\textbf{Lecturer:} A bipolar membrane joins a cation-exchange layer, with fixed negative charge of concentration $X_1$, to an anion-exchange layer, with fixed positive charge of concentration $X_2$. Acid touches the first layer and base the second. Sodium sulfate supplies the sulfate of the acid and the sodium of the base. These are my premises for the voltage.

\begin{enumerate}
\item H$^+$ is the sole cation of the acid and OH$^-$ the sole anion of the base. Sulfate and sodium are excluded from the layers they touch.
\item Acid and base have unit activity of H$^+$ and OH$^-$ respectively. This is how I idealise ``1 M''.
\item Inside the layers an activity is $c/c^\circ$, with $c^\circ$ equal to 1 mol per litre. Water has unit activity and the same ion product $K_w$ everywhere.
\item The outer faces stay in equilibrium, and ohmic drops are left out.
\end{enumerate}

\textbf{Student:} The base contains hardly any H$^+$. How can H$^+$ fix the voltage there?

\textbf{Lecturer:} Through water equilibrium, which gives the base the H$^+$ activity $K_w/1=K_w$. At open circuit the electrochemical potential $\mu^\circ+RT\ln a+F\phi$ of H$^+$ is the same on both sides:
\begin{equation}
RT\ln 1+F\phi_{\mathrm{acid}}=RT\ln K_w+F\phi_{\mathrm{base}} .
\end{equation}
I define $U=\phi_{\mathrm{base}}-\phi_{\mathrm{acid}}$ and $pK_w=-\log_{10}K_w$. The open-circuit value is then
\begin{equation}
U_0=\frac{RT}{F}\,\ln(10)\;pK_w .
\label{eq:ocv}
\end{equation}
It is positive, so the base side is the positive one.

\textbf{Student:} Then $U_0$ is the potential drop at the junction between the layers.

\textbf{Lecturer:} Not in general, because each outer face has a Donnan potential. Neutrality makes the H$^+$ concentration $X_1$ in the first layer and the OH$^-$ concentration $X_2$ in the second. Equilibrium of H$^+$ at the acid face, and of OH$^-$ at the base face, gives
\begin{equation}
\phi_1-\phi_{\mathrm{acid}}=-\frac{RT}{F}\ln\frac{X_1}{c^\circ},\qquad
\phi_2-\phi_{\mathrm{base}}=\frac{RT}{F}\ln\frac{X_2}{c^\circ} .
\end{equation}
Subtracting the first from the second gives the junction drop $\Delta\phi=\phi_2-\phi_1$:
\begin{equation}
\Delta\phi=U+\frac{RT}{F}\ln\frac{X_1X_2}{(c^\circ)^2} .
\label{eq:drop}
\end{equation}
The two drops coincide when $X_1X_2=(c^\circ)^2$.

\textbf{Student:} Where does this drop fall?

\textbf{Lecturer:} I now assume an abrupt junction. Mobile ions contribute no charge in a layer $-w_2<x<w_1$, the material outside it is neutral and field-free, and the permittivity $\varepsilon$ is uniform. The anion-exchange side is $x<0$. Gauss's law reads $dE/dx=FX_2/\varepsilon$ for $x<0$ and $dE/dx=-FX_1/\varepsilon$ for $x>0$. The field therefore climbs linearly from zero to a peak $E_m$ at $x=0$ and falls linearly back to zero:
\begin{equation}
E_m=\frac{FX_2w_2}{\varepsilon}=\frac{FX_1w_1}{\varepsilon} .
\end{equation}
Solving for the two widths and adding them gives
\begin{equation}
W=w_1+w_2=\frac{\varepsilon E_m}{F}\left(\frac1{X_1}+\frac1{X_2}\right) .
\label{eq:wide}
\end{equation}
The drop is the area of the field triangle, $\Delta\phi=E_mW/2$. Hence
\begin{equation}
E_m=\frac{2\Delta\phi}{W},\qquad
W=\sqrt{\frac{2\varepsilon\,\Delta\phi}{F}\left(\frac1{X_1}+\frac1{X_2}\right)} .
\label{eq:junction}
\end{equation}

\textbf{Student:} The field pushes H$^+$ into the cation-exchange layer and OH$^-$ the other way. What feeds that current?

\textbf{Lecturer:} Water dissociation. Let $k_dc_w$ be the rate per volume at which free ion pairs appear, with $c_w$ the uniform water concentration. I assume that net generation is confined to the charged layer, that no H$^+$ enters it from the anion-exchange side, and that no OH$^-$ enters from the other side. Let $g$ be the generation rate minus the recombination rate. In steady state the fluxes along $x$ obey
\begin{equation}
\frac{dN_{\mathrm H}}{dx}=\frac{dN_{\mathrm{OH}}}{dx}=g,\qquad i=F(N_{\mathrm H}-N_{\mathrm{OH}}) .
\end{equation}
Thus $i$ is uniform. At $x=w_1$ the OH$^-$ flux vanishes, and the H$^+$ flux is the integral of $g$. Since recombination is never negative, $g\le k_dc_w$ and
\begin{equation}
i=F\int_{-w_2}^{w_1}g\,dx\;\le\; F c_w\int_{-w_2}^{w_1}k_d\,dx .
\label{eq:bound}
\end{equation}
With a constant $k_d$ the right side is $Fk_dc_wW$.

\textbf{Student:} But $k_d$ is a rate constant. Why should it depend on the field?

\textbf{Lecturer:} Because a newly formed pair can recombine before it separates, and the field changes the odds. This is the second Wien effect. Suppose pairs form at a tiny separation $r_0$, in random directions, at a rate independent of the field. Each isolated pair then diffuses until it recombines at zero separation or escapes to infinity. If $p$ is the escape probability, $k_d$ is proportional to its average over directions.

Let $\mathbf r$ point from OH$^-$ to H$^+$, and let $\theta$ be its angle to the field, which is taken as uniform over the escape region. Define
\begin{equation}
\ell=\frac{e^2}{4\pi\varepsilon kT},\qquad
\kappa=\frac{eE}{kT},\qquad
\mathbf f=-\frac{\ell}{r^2}\hat{\mathbf r}+\kappa\hat{\mathbf z} .
\end{equation}
Here $kT\,\mathbf f$ is the force on the relative coordinate and $D$ is the sum of the two diffusion coefficients. In a short time $dt$ the separation shifts on average by $D\mathbf f\,dt$, with variance $2D\,dt$ along each axis. The escape probability must equal its own average after that step, so
\begin{equation}
\nabla^2p+\mathbf f\cdot\nabla p=0,\qquad p\to0\ (r\to0),\qquad p\to1\ (r\to\infty) .
\label{eq:escape}
\end{equation}

\textbf{Student:} That equation has both a Coulomb force and a uniform force. You can't just separate it in spherical coordinates.

\textbf{Lecturer:} I propose a solution and check it. Put
\begin{equation}
A=\frac{\ell}{r},\qquad B=\frac{\kappa r(1+\cos\theta)}2,\qquad
p=\int_A^\infty e^{-a-B}I_0(2\sqrt{aB})\,da ,
\label{eq:p}
\end{equation}
where $I_n$ is a modified Bessel function. The chain rule needs these quantities:
\begin{equation}
\nabla^2A=0,\quad |\nabla A|^2=\frac{A^2}{r^2},\quad
\nabla A\cdot\nabla B=-\frac{AB}{r^2},\quad
|\nabla B|^2=\frac{\kappa B}{r},\quad \nabla^2B=\frac{\kappa}{r},
\end{equation}
\begin{equation}
\mathbf f\cdot\nabla A=\frac{A^2-2AB}{r^2}+\frac{\kappa A}{r},\qquad
\mathbf f\cdot\nabla B=-\frac{AB}{r^2}+\frac{\kappa B}{r} .
\end{equation}
With subscripts for derivatives, the left side of (\ref{eq:escape}) becomes $S_1/r^2+\kappa S_2/r$, where
\begin{equation}
S_1=A^2p_{AA}-2ABp_{AB}+(A^2-2AB)p_A-ABp_B ,
\end{equation}
\begin{equation}
S_2=Bp_{BB}+(1+B)p_B+Ap_A .
\end{equation}

\textbf{Student:} Show me that both vanish.

\textbf{Lecturer:} Write $\psi(s)=I_0(2\sqrt s)$ with $s=AB$, and $G=e^{-A-B}$. Bessel's equation becomes $s\psi''+\psi'=\psi$. From (\ref{eq:p}), $p_A=-G\psi$. I claim $p_B=GA\psi'$. Both expressions for $p_B$ vanish as $A\to\infty$, and their $A$-derivatives agree:
\begin{equation}
\partial_A(GA\psi')=G(\psi'+s\psi''-A\psi')=G(\psi-A\psi')=\partial_B(-G\psi) .
\end{equation}
The remaining derivatives are $p_{AA}=G(\psi-B\psi')$ and $p_{BB}=GA(A\psi''-\psi')$. Substitution gives
\begin{equation}
\frac{S_1}{G}=A^2(\psi-B\psi')-2AB(\psi-A\psi')-(A^2-2AB)\psi-A^2B\psi'=0 ,
\end{equation}
\begin{equation}
\frac{S_2}{GA}=s\psi''-B\psi'+(1+B)\psi'-\psi=0 .
\end{equation}

\textbf{Student:} And the boundary conditions?

\textbf{Lecturer:} The integral in (\ref{eq:p}) taken from $a=0$ equals 1, as the power series of $I_0$ shows term by term. Because $I_0(y)\le e^y$, the integrand is at most $e^{-(\sqrt a-\sqrt B)^2}\le1$. Thus $1-p\le A$, and $p\to1$ at large $r$ in every direction. For small $r$, substitute $a=A+t$:
\begin{equation}
p=e^{-A-B}\int_0^\infty e^{-t}I_0\!\left(2\sqrt{AB+tB}\right)dt .
\end{equation}
As $r\to0$, $B$ vanishes while $AB=\kappa\ell(1+\cos\theta)/2$ stays fixed, so
\begin{equation}
e^{\ell/r}\,p\;\to\; I_0\!\left(2\sqrt{b(1+\cos\theta)}\right),\qquad
b=\frac{\kappa\ell}{2}=\frac{e^3E}{8\pi\varepsilon k^2T^2} .
\end{equation}
Hence $p\to0$ as required. The difference of two solutions would vanish at both boundaries, and the maximum principle then makes it zero everywhere, so $p$ is the escape probability.

Without a field, $p=e^{-\ell/r}$. The factor $e^{\ell/r_0}$ therefore turns the escape probability into the enhancement. In the limit $r_0\to0$, with the zero-field rate constant $k_{d0}$ held fixed, I average over $q=\cos\theta$ and set $y=2\sqrt{b(1+q)}$, so that $dq=y\,dy/(2b)$:
\begin{equation}
\frac{k_d}{k_{d0}}=\frac12\int_{-1}^{1}I_0\!\left(2\sqrt{b(1+q)}\right)dq
=\frac1{4b}\int_0^{\sqrt{8b}}yI_0(y)\,dy .
\end{equation}
Since $(yI_1)'=yI_0$, this is Onsager's result
\begin{equation}
\frac{k_d}{k_{d0}}=\frac{I_1(\sqrt{8b})}{\sqrt{2b}} .
\label{eq:onsager}
\end{equation}

\textbf{Student:} You took a uniform field, yet the junction field is a triangle.

\textbf{Lecturer:} I add the premise that (\ref{eq:onsager}) holds locally with the field at each point. On each side of the junction $E$ is linear in $x$, so $b$ is spread evenly between 0 and its peak value $b_m$, reached at $E_m$. The layer average is an integral over $b$. With $y=\sqrt{8b}$ it becomes
\begin{equation}
M=\frac1{b_m}\int_0^{b_m}\frac{I_1(\sqrt{8b})}{\sqrt{2b}}\,db
=\frac1{2b_m}\int_0^{\sqrt{8b_m}}I_1(y)\,dy
=\frac{I_0(\sqrt{8b_m})-1}{2b_m} ,
\end{equation}
because $I_0'=I_1$ and $I_0(0)=1$. The bound (\ref{eq:bound}) is now
\begin{equation}
i\;\le\; Fk_{d0}c_wW\,\frac{I_0(\sqrt{8b_m})-1}{2b_m} .
\label{eq:final}
\end{equation}

\textbf{Student:} Let's see whether that carries 100 mA cm$^{-2}$ between 1 M acid and 1 M base.

\textbf{Lecturer:} Take 298.15 K and a model membrane with these assumed parameters: $pK_w=$ 14, relative permittivity 80, $X_1=$ 2000 mol m$^{-3}$, $X_2=$ 1500 mol m$^{-3}$, $c_w=$ 55000 mol m$^{-3}$ and $k_{d0}=$ 2 × 10⁻⁵ s$^{-1}$. Equation (\ref{eq:ocv}) gives $U_0=$ 0.828 V, and (\ref{eq:drop}) gives a junction drop of 0.856 V. From (\ref{eq:junction}), $W=$ 3.83 nm and $E_m=$ 0.447 V nm$^{-1}$.

With the zero-field rate constant, $Fk_{d0}c_wW$ is 4.07 × 10⁻⁵ mA cm$^{-2}$. The required enhancement at this width is 2.46 × 10⁶. The peak value is $b_m=$ 6.10, and the layer average supplies $M=$ 13.5.

\textbf{Student:} You averaged the peak away. Use the peak field throughout the layer.

\textbf{Lecturer:} Then (\ref{eq:onsager}) gives 44.0, which is still too small. At the open-circuit drop, the layer-averaged generation falls short by a factor of 1.82 × 10⁵.

\textbf{Student:} So raise the voltage until the field is strong enough.

\textbf{Lecturer:} By (\ref{eq:wide}), $W/E_m$ does not depend on the voltage, and neither does $W/b_m$. The right side of (\ref{eq:final}) therefore grows with voltage through $I_0$ alone. Setting it equal to $i$ gives
\begin{equation}
I_0(\sqrt{8b_m})=1+\frac{2i}{Fk_{d0}c_w}\,\frac{b_m}{W} ,
\end{equation}
where $b_m/W$ can be taken from the open-circuit values. The root is $b_m=$ 48.1. Since $b_m$ is proportional to $\sqrt{\Delta\phi}$, the junction drop is 53.3 V and the layer is 30.2 nm wide.

Setting the right side of (\ref{eq:final}) equal to $i$ means finding where the upper curve in the plot crosses the horizontal line at 100 mA cm$^{-2}$. Both curves show the bound on the current against the junction drop, one with the second Wien effect and one with $k_d=k_{d0}$ throughout, at $T=$ 298.15 K, $k_{d0}=$ 2 × 10⁻⁵ s$^{-1}$ and the other membrane parameters as assumed above. At the open-circuit drop both lie far below the line; the upper one reaches it only at 53.3 V, while the lower one stays far beneath it over the whole range shown.

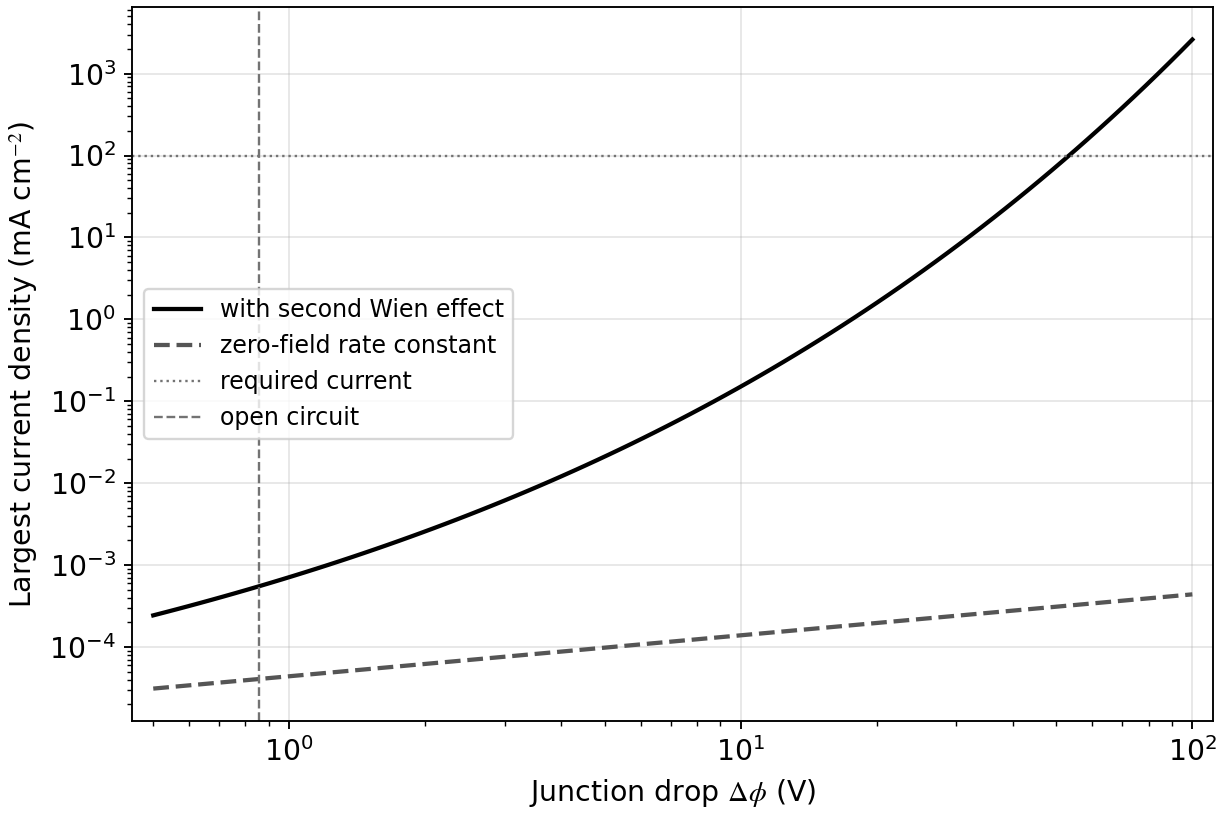

\textbf{Student:} Could recombination bring that voltage down?

\textbf{Lecturer:} No. It lowers $i$ at a given drop, so 53.3 V is the least junction drop that carries the current in this model. For generation to match the current at the open-circuit drop instead, $k_{d0}$ would have to be at least 3.63 s$^{-1}$. With the assumed rate constant, the second Wien effect cannot sustain 100 mA cm$^{-2}$ near the open-circuit voltage.